## Free-molecular normal drag with partial accommodation

A thin, isolated plate of one-sided area $A$ moves along its normal at speed $u\ll\sqrt{kT/m}$ through a gas of molecular mass $m$, pressure $p$ and number density $n=p/kT$. Premises:

- The mean free path far exceeds the plate's width, so arriving molecules are Maxwellian in the gas frame.
- Every arriving molecule leaves after a time much shorter than the period of the motion.
- A fraction $\alpha$ leaves diffusely, with a half-Maxwellian at the gas temperature $T$ in the plate frame; the rest reflects specularly.

The drag is $cu$, with both faces included. Upper signs refer to the front (advancing) face, lower signs to the rear. Define

$$G=p\sqrt{\frac{m}{2\pi kT}} .$$

With $w>0$ the normal speed of approach in the plate frame and $g(v)=\sqrt{m/2\pi kT}\,e^{-mv^2/2kT}$, the arrival rate and the incident momentum flux are, to first order in $u$,

$$J_\pm=n\int_0^\infty w\,g(w\mp u)\,dw=\frac{G}{m}\pm\frac{nu}{2},$$

$$\Pi_\pm=mn\int_0^\infty w^2g(w\mp u)\,dw=\frac p2\pm2Gu .$$

### A wrong attempt

**This attempt is wrong.**

1. Arriving molecules give the drag per area $\Pi_+-\Pi_-=4Gu$.
2. Specular recoil adds $(1-\alpha)\,4Gu$.
3. Diffusely emitted molecules have a velocity distribution independent of $u$ in the plate frame. Their recoil is therefore $\alpha p/2$ on each face and cancels.

The sum is

$$\left(\frac cA\right)_{\text{wrong}}=4G(2-\alpha)\qquad\text{(wrong)}.$$

### The symptom

Count molecules. A diffusely emitted molecule carries the mean normal momentum

$$q=\frac{\int_0^\infty m w^2g(w)\,dw}{\int_0^\infty w\,g(w)\,dw}=\sqrt{\frac{\pi mkT}{2}} .$$

A recoil of $\alpha p/2$ thus means an emission rate $\alpha p/2q=\alpha G/m$ on each face. The molecules due for diffuse emission arrive at the rate $\alpha J_\pm$. The front would therefore gain $\alpha nu/2$ molecules per area and time, and the rear would lose as many, although every arriving molecule is supposed to leave.

### The faulty line

Line 3 is at fault. The velocity distribution of the emitted molecules is independent of $u$, but their number is not.

### The mended derivation

Emission must balance arrival on each face, so the diffuse recoil is

$$\alpha qJ_\pm=\alpha\left(\frac p2\pm\frac{qnu}{2}\right).$$

The difference between the faces is $\alpha qnu=\pi\alpha Gu$, since $qn=p\sqrt{\pi m/2kT}=\pi G$. Adding this to lines 1 and 2 gives

$$\frac cA=G\,[4+4(1-\alpha)+\pi\alpha]=p\sqrt{\frac{m}{2\pi kT}}\,\bigl[8-(4-\pi)\alpha\bigr].$$

### Size of the error

Take a model gold-coated cantilever in water vapour at 1 Pa and 300 K, with $m=$ 18.015 amu and an assumed $\alpha=$ 0.9. The coating enters $c/A$ through $\alpha$ alone. Each element of the cantilever is treated as a plate moving along its normal.

| | $c/A$ in kg m⁻² s⁻¹ |
|---|---|
| Wrong | 0.00472 |
| Mended | 0.00775 |

The slip removes the fraction

$$\frac{\pi\alpha}{8-(4-\pi)\alpha}$$

of the drag, here 39.1 %. For a uniform mass per area $\mu$ and angular frequency $\omega$, the gas-limited quality factor is $Q=\mu\omega/(c/A)$. The wrong formula therefore overstates $Q$ by a factor of 1.64.

The wrong and mended drags coincide at $\alpha=0$ and move apart steadily as $\alpha$ grows. The plot shows $c/A$ from both formulas against $\alpha$ for water vapour at 1 Pa and 300 K, with the assumed $\alpha=$ 0.9 marked. From fully specular to fully diffuse reflection, the mended drag falls by only 10.7 %, whereas the wrong one falls by half.

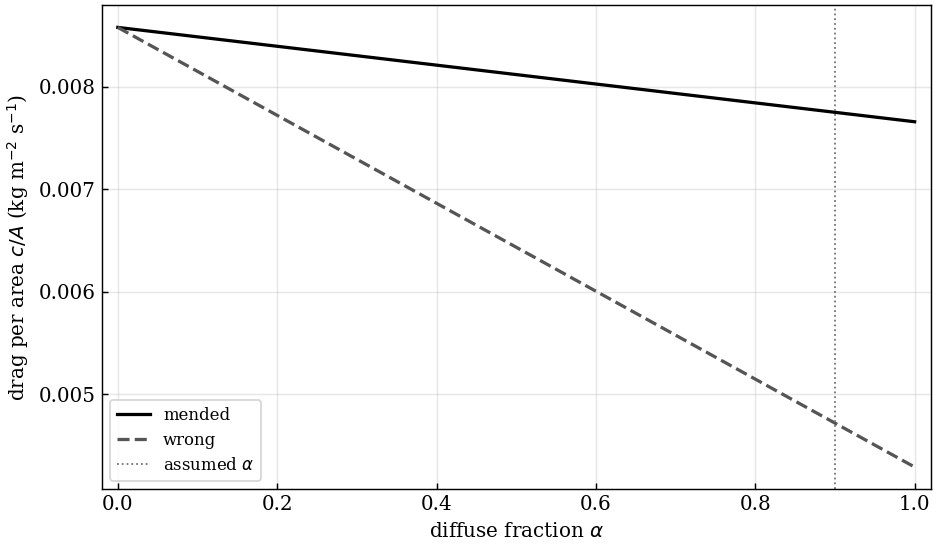

